\section{Mean etch rate through an alternating oxide--nitride stack}

A vertical feature is etched through a stack in which silicon oxide layers of thickness $d_{\mathrm o}$ alternate with silicon nitride layers of thickness $d_{\mathrm n}$. One oxide layer and the nitride layer beneath it form a pair of thickness
\begin{equation}
\Lambda = d_{\mathrm o}+d_{\mathrm n}.
\label{eq:period}
\end{equation}
The mean vertical rate over a pair follows from the time that the bottom of the feature spends in each layer.

\subsection{Premises and conventions}

The depth $z$ is measured downward from the upper face of the first oxide layer, and $t$ is the time since the bottom of the feature left that face. Etch rates are counted positive for downward motion. The derivation uses three premises.
\begin{enumerate}
\item The bottom of the feature is flat and parallel to the layers, so that one function $z(t)$ describes its position.
\item The interfaces are sharp. For $j=0,1,2,\dots$, oxide fills $j\Lambda<z<j\Lambda+d_{\mathrm o}$ and nitride fills $j\Lambda+d_{\mathrm o}<z<(j+1)\Lambda$.
\item The local rate $R(z)$ is set by the material at the bottom alone. It equals the constant $R_{\mathrm o}>0$ in oxide and the constant $R_{\mathrm n}>0$ in nitride, and it changes without delay when the bottom crosses an interface.
\end{enumerate}
The third premise excludes a dependence of the local rates on time or on aspect ratio. The mean rate over an interval of depth is defined as the length of the interval divided by the time needed to etch through it.

\subsection{Time per pair and mean rate}

Within each layer the bottom moves according to
\begin{equation}
\frac{dz}{dt}=R(z).
\label{eq:motion}
\end{equation}
Since $R(z)>0$, the depth increases strictly with time, and the relation can be inverted to give the time $t(z)$ at which depth $z$ is reached. Its derivative within a layer is $dt/dz=1/R(z)$. Because $z(t)$ is continuous and no time is lost at an interface, the times spent in successive layers add:
\begin{equation}
t(z)=\int_0^z\frac{dz'}{R(z')}.
\label{eq:time}
\end{equation}
For the first pair the integral splits at $z'=d_{\mathrm o}$, and the integrand is constant on each part. The time per pair is therefore
\begin{equation}
T=\int_0^{d_{\mathrm o}}\frac{dz'}{R_{\mathrm o}}+\int_{d_{\mathrm o}}^{\Lambda}\frac{dz'}{R_{\mathrm n}}
=\frac{d_{\mathrm o}}{R_{\mathrm o}}+\frac{d_{\mathrm n}}{R_{\mathrm n}}.
\label{eq:T}
\end{equation}
Division of the pair thickness by this time gives the mean rate:
\begin{equation}
\boxed{\;\bar R=\frac{\Lambda}{T}=\frac{d_{\mathrm o}+d_{\mathrm n}}{d_{\mathrm o}/R_{\mathrm o}+d_{\mathrm n}/R_{\mathrm n}}\;}
\label{eq:mean}
\end{equation}
With the thickness fractions $\varphi_{\mathrm o}=d_{\mathrm o}/\Lambda$ and $\varphi_{\mathrm n}=d_{\mathrm n}/\Lambda$, which satisfy $\varphi_{\mathrm o}+\varphi_{\mathrm n}=1$, the same result reads
\begin{equation}
\frac{1}{\bar R}=\frac{\varphi_{\mathrm o}}{R_{\mathrm o}}+\frac{\varphi_{\mathrm n}}{R_{\mathrm n}}.
\label{eq:harmonic}
\end{equation}
The mean rate is the thickness-weighted harmonic mean of the local rates.

\subsection{The same rate as an average over time}

The fractions of the time $T$ spent in the two materials are
\begin{equation}
\theta_{\mathrm o}=\frac{d_{\mathrm o}}{R_{\mathrm o}T},\qquad
\theta_{\mathrm n}=\frac{d_{\mathrm n}}{R_{\mathrm n}T},\qquad
\theta_{\mathrm o}+\theta_{\mathrm n}=1.
\label{eq:theta}
\end{equation}
Weighting the local rates with these fractions gives
\begin{equation}
\theta_{\mathrm o}R_{\mathrm o}+\theta_{\mathrm n}R_{\mathrm n}
=\frac{d_{\mathrm o}}{T}+\frac{d_{\mathrm n}}{T}=\bar R .
\label{eq:timeaverage}
\end{equation}
Thus $\bar R$ is an arithmetic mean when the weights are times, and a harmonic mean when the weights are thicknesses. Both time fractions are positive, so for unequal local rates $\bar R$ lies strictly between $R_{\mathrm o}$ and $R_{\mathrm n}$. Substituting $T=\Lambda/\bar R$ into \eqref{eq:theta} gives
\begin{equation}
\frac{\theta_{\mathrm o}}{\varphi_{\mathrm o}}=\frac{\bar R}{R_{\mathrm o}},\qquad
\frac{\theta_{\mathrm n}}{\varphi_{\mathrm n}}=\frac{\bar R}{R_{\mathrm n}} .
\label{eq:weights}
\end{equation}
The material with the lower rate therefore has a time fraction larger than its thickness fraction.

The time fractions also give the response of the mean rate to a change of one local rate. At fixed thicknesses, $\ln\bar R=\ln\Lambda-\ln T$ and $\partial T/\partial R_{\mathrm o}=-d_{\mathrm o}/R_{\mathrm o}^2$. Hence
\begin{equation}
\frac{\partial\ln\bar R}{\partial\ln R_{\mathrm o}}
=-\frac{R_{\mathrm o}}{T}\frac{\partial T}{\partial R_{\mathrm o}}
=\frac{d_{\mathrm o}}{R_{\mathrm o}T}=\theta_{\mathrm o},
\label{eq:sensitivity}
\end{equation}
and exchange of the two materials gives $\partial\ln\bar R/\partial\ln R_{\mathrm n}=\theta_{\mathrm n}$.

\subsection{Starting depth and number of pairs}

Let the interval of length $\Lambda$ start at a depth $s$ with $0\le s<\Lambda$. Since $R(z+\Lambda)=R(z)$, the part of the interval below $z=\Lambda$ can be shifted up by one period:
\begin{equation}
\int_s^{s+\Lambda}\frac{dz}{R(z)}
=\int_s^{\Lambda}\frac{dz}{R(z)}+\int_0^{s}\frac{dz}{R(z)}=T .
\label{eq:window}
\end{equation}
The mean rate over one period is thus independent of the starting depth. For $N$ complete pairs the depth is $N\Lambda$ and the time is $NT$, so the mean rate is again $\bar R$.

For a depth that does not end a pair, define the departure of the etch time from the straight line $z/\bar R$,
\begin{equation}
\delta(z)=t(z)-\frac{z}{\bar R}.
\label{eq:delta}
\end{equation}
An increase of $z$ by $\Lambda$ adds $T$ to the first term and $\Lambda/\bar R=T$ to the second, so $\delta$ has period $\Lambda$. It vanishes at $z=0$ and varies linearly within each layer. Its value at the first oxide--nitride interface is
\begin{align}
\delta(d_{\mathrm o})
&=\frac{d_{\mathrm o}}{R_{\mathrm o}}-\frac{d_{\mathrm o}}{\Lambda}\left(\frac{d_{\mathrm o}}{R_{\mathrm o}}+\frac{d_{\mathrm n}}{R_{\mathrm n}}\right)\nonumber\\
&=\frac{d_{\mathrm o}d_{\mathrm n}}{\Lambda}\left(\frac{1}{R_{\mathrm o}}-\frac{1}{R_{\mathrm n}}\right),
\label{eq:excursion}
\end{align}
where the second line uses $1-d_{\mathrm o}/\Lambda=d_{\mathrm n}/\Lambda$. From there $\delta$ returns linearly to zero at $z=\Lambda$. Its magnitude is consequently bounded by $|\delta(d_{\mathrm o})|$ at every depth. The mean rate from the top of the stack to depth $z$ is
\begin{equation}
\frac{z}{t(z)}=\frac{\bar R}{1+\bar R\,\delta(z)/z},
\label{eq:cumulative}
\end{equation}
and it tends to $\bar R$ as $z\to\infty$, because $\delta(z)$ stays bounded.

\subsection{Comparison with the arithmetic mean}

The thickness-weighted arithmetic mean is
\begin{equation}
R_{\mathrm A}=\varphi_{\mathrm o}R_{\mathrm o}+\varphi_{\mathrm n}R_{\mathrm n}.
\label{eq:arithmetic}
\end{equation}
To compare it with $\bar R$, write \eqref{eq:harmonic} over a common denominator:
\begin{equation}
\bar R=\frac{R_{\mathrm o}R_{\mathrm n}}{Q},\qquad
Q=\varphi_{\mathrm o}R_{\mathrm n}+\varphi_{\mathrm n}R_{\mathrm o}>0 .
\label{eq:Q}
\end{equation}
Multiplying out the product of $R_{\mathrm A}$ and $Q$ gives
\begin{equation}
R_{\mathrm A}Q=(\varphi_{\mathrm o}^2+\varphi_{\mathrm n}^2)R_{\mathrm o}R_{\mathrm n}
+\varphi_{\mathrm o}\varphi_{\mathrm n}(R_{\mathrm o}^2+R_{\mathrm n}^2).
\label{eq:product}
\end{equation}
From $(\varphi_{\mathrm o}+\varphi_{\mathrm n})^2=1$ it follows that $\varphi_{\mathrm o}^2+\varphi_{\mathrm n}^2=1-2\varphi_{\mathrm o}\varphi_{\mathrm n}$. Subtracting $\bar RQ=R_{\mathrm o}R_{\mathrm n}$ from \eqref{eq:product} then leaves a perfect square, and division by $Q$ yields
\begin{equation}
R_{\mathrm A}-\bar R=\frac{\varphi_{\mathrm o}\varphi_{\mathrm n}(R_{\mathrm o}-R_{\mathrm n})^2}{\varphi_{\mathrm o}R_{\mathrm n}+\varphi_{\mathrm n}R_{\mathrm o}}\ \ge 0 .
\label{eq:gap}
\end{equation}
The mean rate never exceeds the arithmetic mean. For two layers of nonzero thickness, equality holds if and only if $R_{\mathrm o}=R_{\mathrm n}$.

The difference also has an upper bound that does not contain the thicknesses. Set $a=\sqrt{R_{\mathrm o}}$ and $b=\sqrt{R_{\mathrm n}}$, so that $(R_{\mathrm o}-R_{\mathrm n})^2=(a-b)^2(a+b)^2$. Using $\varphi_{\mathrm n}=1-\varphi_{\mathrm o}$, one finds
\begin{align}
Q-\varphi_{\mathrm o}\varphi_{\mathrm n}(a+b)^2
&=\varphi_{\mathrm o}(1-\varphi_{\mathrm n})b^2+\varphi_{\mathrm n}(1-\varphi_{\mathrm o})a^2-2\varphi_{\mathrm o}\varphi_{\mathrm n}ab\nonumber\\
&=(\varphi_{\mathrm o}b-\varphi_{\mathrm n}a)^2 .
\label{eq:square}
\end{align}
Solving \eqref{eq:square} for $\varphi_{\mathrm o}\varphi_{\mathrm n}(a+b)^2$ and inserting it into \eqref{eq:gap} gives
\begin{equation}
R_{\mathrm A}-\bar R=(a-b)^2\left[1-\frac{(\varphi_{\mathrm o}b-\varphi_{\mathrm n}a)^2}{Q}\right]
\le\left(\sqrt{R_{\mathrm o}}-\sqrt{R_{\mathrm n}}\right)^2 .
\label{eq:bound}
\end{equation}
For unequal rates the bound is reached when $\varphi_{\mathrm o}b=\varphi_{\mathrm n}a$, that is, at the oxide fraction
\begin{equation}
\varphi_{\mathrm o}^{*}=\frac{\sqrt{R_{\mathrm o}}}{\sqrt{R_{\mathrm o}}+\sqrt{R_{\mathrm n}}} .
\label{eq:worst}
\end{equation}

\subsection{Numerical illustration}

Consider a model stack with $d_{\mathrm o}=30$~nm of oxide and $d_{\mathrm n}=20$~nm of nitride per pair. The local rates are assumed to be $R_{\mathrm o}=500$~nm/min and $R_{\mathrm n}=350$~nm/min. The times in the two layers are
\begin{equation}
\frac{d_{\mathrm o}}{R_{\mathrm o}}=3.60~\mathrm{s},\qquad
\frac{d_{\mathrm n}}{R_{\mathrm n}}=3.43~\mathrm{s},
\end{equation}
and their sum is $T=7.03$~s. Equation \eqref{eq:mean} gives
\begin{equation}
\bar R=\frac{50~\mathrm{nm}}{7.03~\mathrm{s}}=426.8~\mathrm{nm/min}.
\end{equation}
The oxide takes up a fraction $\varphi_{\mathrm o}=0.600$ of the thickness and a fraction $\theta_{\mathrm o}=0.512$ of the time. By \eqref{eq:sensitivity}, a rise of $R_{\mathrm o}$ by one percent raises $\bar R$ by 0.512 percent to first order.

The arithmetic mean is $R_{\mathrm A}=440.0$~nm/min. It exceeds $\bar R$ by 13.17~nm/min, which lies below the bound of 13.34~nm/min from \eqref{eq:bound}. An etch time computed as $\Lambda/R_{\mathrm A}$ would be too short by 0.210~s per pair. At each oxide--nitride interface, \eqref{eq:excursion} places the bottom of the feature ahead of the straight line $z/\bar R$ by 0.617~s.

The comparison of $\bar R$ with the arithmetic mean in \eqref{eq:gap} is plotted against the oxide fraction $\varphi_{\mathrm o}$, with the local rates held at $R_{\mathrm o}=500$~nm/min and $R_{\mathrm n}=350$~nm/min. The two means coincide for a single material, and between these limits $\bar R$ sags below the straight line of $R_{\mathrm A}$. The gap is widest at $\varphi_{\mathrm o}^{*}=0.544$, the fraction given by \eqref{eq:worst}.

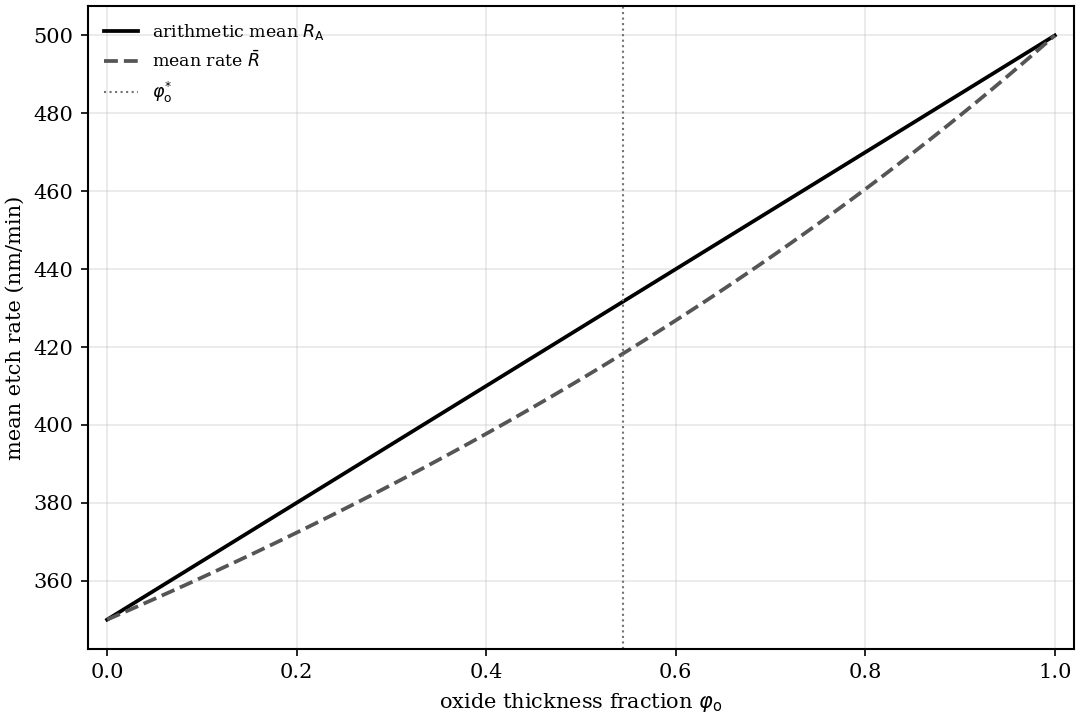

